You can get a number out of this with a ruler, and a decision without one. The drawings show four atomic levels in the vector model: orbital angular momentum **L** and spin **S** add to the total **J**. The magnetic moment follows **L** + 2**S** (with its sign reversed, since electrons are negative), because spin counts double in magnetism. That's why the red arrow appears twice.

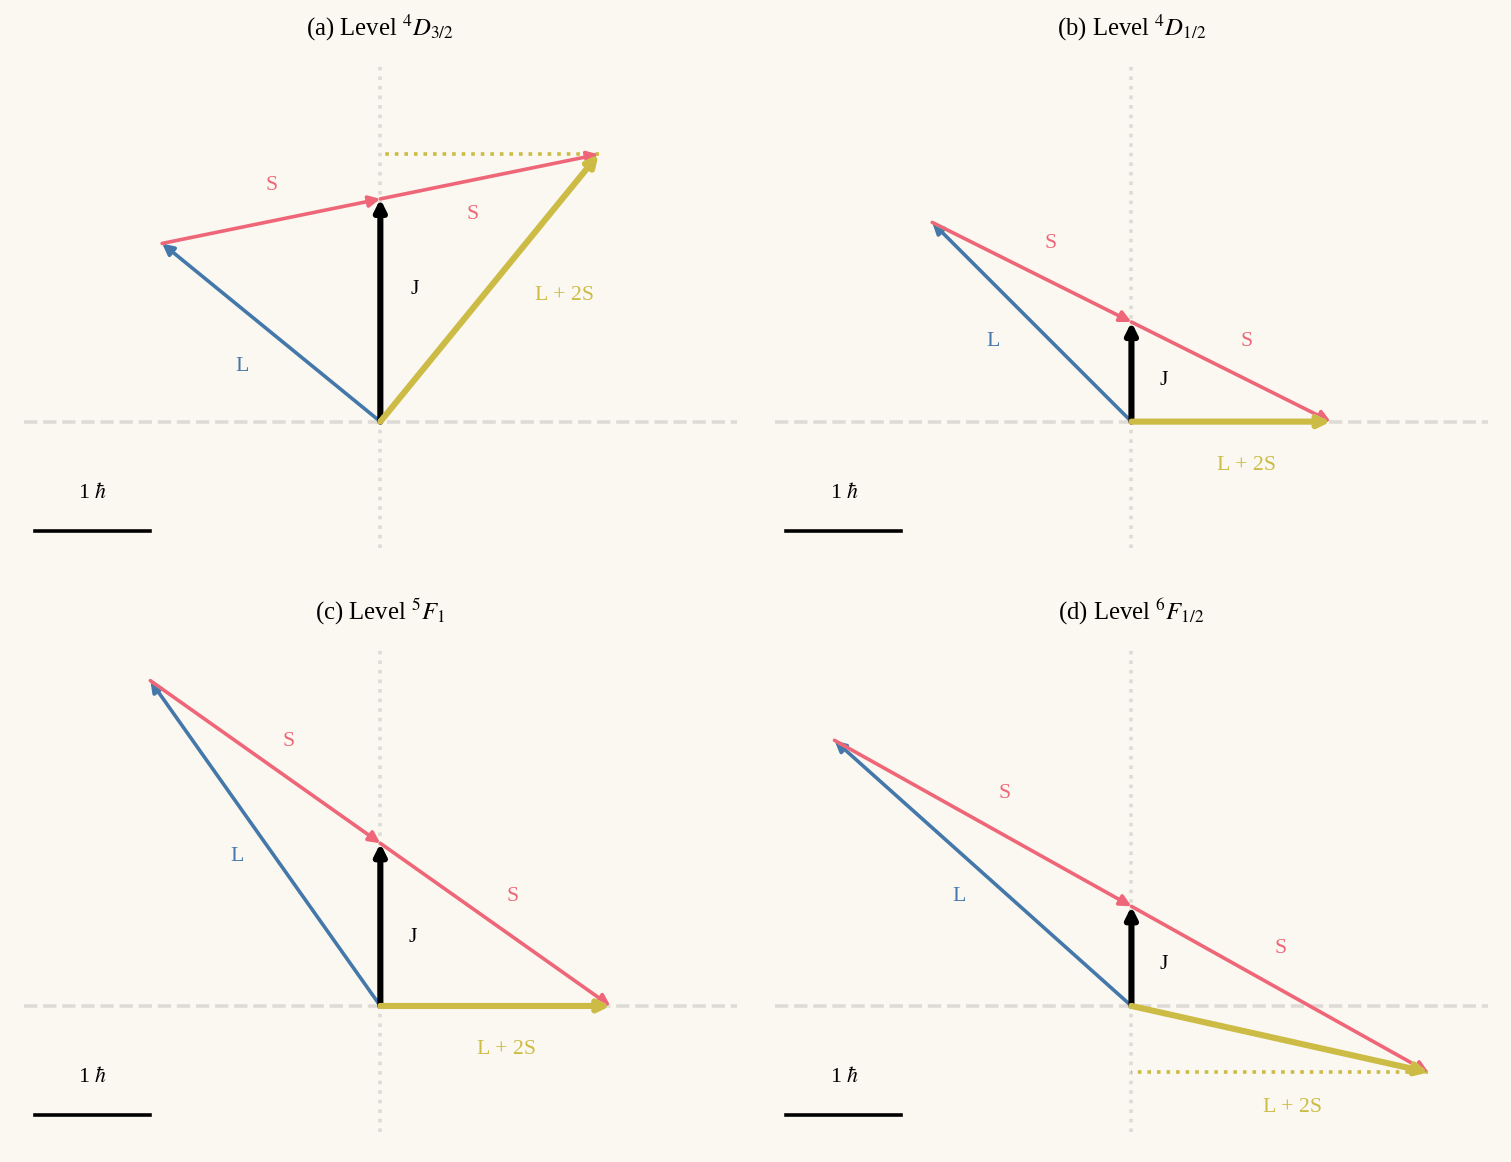

**What to measure.** In a weak magnetic field, picture **L** and **S** circling quickly around **J**. The sideways part of the gold arrow then averages away, and only its height along **J** counts. So compare two heights above the dashed line:

$$g=\frac{\text{height of the gold tip}}{\text{height of the J tip}}$$

This $g$ tells you how strongly the level splits. Each state shifts by $gM\mu_BB$, where $B$ is the field, $\mu_B$ the Bohr magneton and $M$ the component of **J** along the field, in units of $\hbar$.

**A number, from panel (a).** Using the 1 ħ bar as your unit, the gold tip is about 2.3 high and **J** about 1.9. That gives $g\approx2.3/1.9\approx1.2$. The bar cancels in the ratio, so plain millimetres on your screen work just as well.

**A decision, from panel (d).** Which state is lower in energy, $M=+\tfrac12$ or $M=-\tfrac12$? Check which side of the dashed line the gold tip is on. Above means $g$ is positive and $M=-\tfrac12$ is lower; below means the reverse. For the size of the splitting, measure how far the tip is from the line and divide by the length of **J**. Because the two $M$ values differ by 1, that ratio is the splitting in units of $\mu_BB$.

**Now try (b) and (c).** The gold arrows are long, but look at their direction. What height do you put into the formula? That is how a level can have angular momentum, and several states, yet no splitting proportional to the field.

There's also a way to predict this before the gold arrow is drawn. The two red arrows are identical, so the tip of **J** is exactly halfway between the tip of **L** and the gold tip. In terms of heights:

$$g=2-\frac{\text{height of the L tip}}{\text{height of the J tip}}$$

So just ask whether **L** reaches twice as high as **J**. Exactly twice gives $g=0$, and higher still makes $g$ negative. You can test that on all four panels by covering the gold arrows.

One caveat about the exact zeros: they assume that spin counts exactly double and that the level has pure values of **L** and **S**. The free electron's factor is really 2.0023, which alone would turn $g=0$ into about −0.0023, far too small a tilt to see here.